# How long does a carrier stay in the light?

In a silicon Raman laser, the intense pump light creates electron-hole pairs, because silicon can absorb two photons at once. The free carriers then absorb light themselves. How much they absorb in continuous operation depends on how many are present in the optical mode:

$$N = G\,\tau ,$$

where $N$ is the density of pairs, $G$ the number created per unit volume and time, and $\tau$ the mean time for which a carrier stays in the mode. A reverse-biased junction shortens this stay by pulling the carriers out sideways.

The drawing follows one batch of carriers in a simple drift model: a uniform field, pairs created evenly across the mode, and no diffusion or recombination. The inner box is the mode.

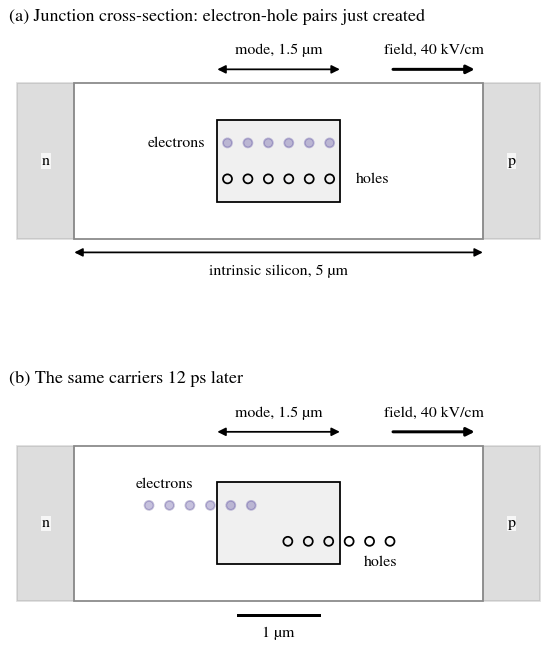

## A lifetime from a head count

Each row moves as a rigid line, so carriers cross the edge of the box at a constant rate. If a fraction $f$ of a row is still inside after a time $t$, the whole row will have left after

$$T=\frac{t}{1-f}.$$

Carriers start anywhere between the exit edge and the far edge, so their mean stay is $T/2$.

Take the holes, the open circles in (b). Half of them are still in the box after 12 ps, so the row needs 24 ps to leave and a hole stays 12 ps on average. Now count the filled circles in the box and do the same for the electrons. If both kinds absorb equally, $\tau$ is the average of the two stays, and you should arrive at 10.5 ps.

No length entered this estimate, since the box itself served as the ruler. With only six markers per row, the result is uncertain by about 2 ps; the drift speeds used for the drawing give 10.8 ps.

## Out of the mode is far enough

Look at the leading carrier of each row in (b). Neither has reached the doped silicon, yet both have already stopped absorbing the laser light. What counts is the time to leave the mode, not the time to reach a contact. Moving the n and p regions further apart would therefore leave $\tau$ unchanged, provided the voltage was raised to keep the field at 40 kV/cm. Doubling the width of the mode at the same field would double $\tau$.

About 11 ps is a best case. In a real rib waveguide the contacts lie in the thin slab beside the rib, where they produce a weaker field in the core. Early reverse-biased lasers with modes of about this size had lifetimes near 1 ns. By $N=G\tau$, the same creation rate then sustains roughly a hundred times as many carriers in the light.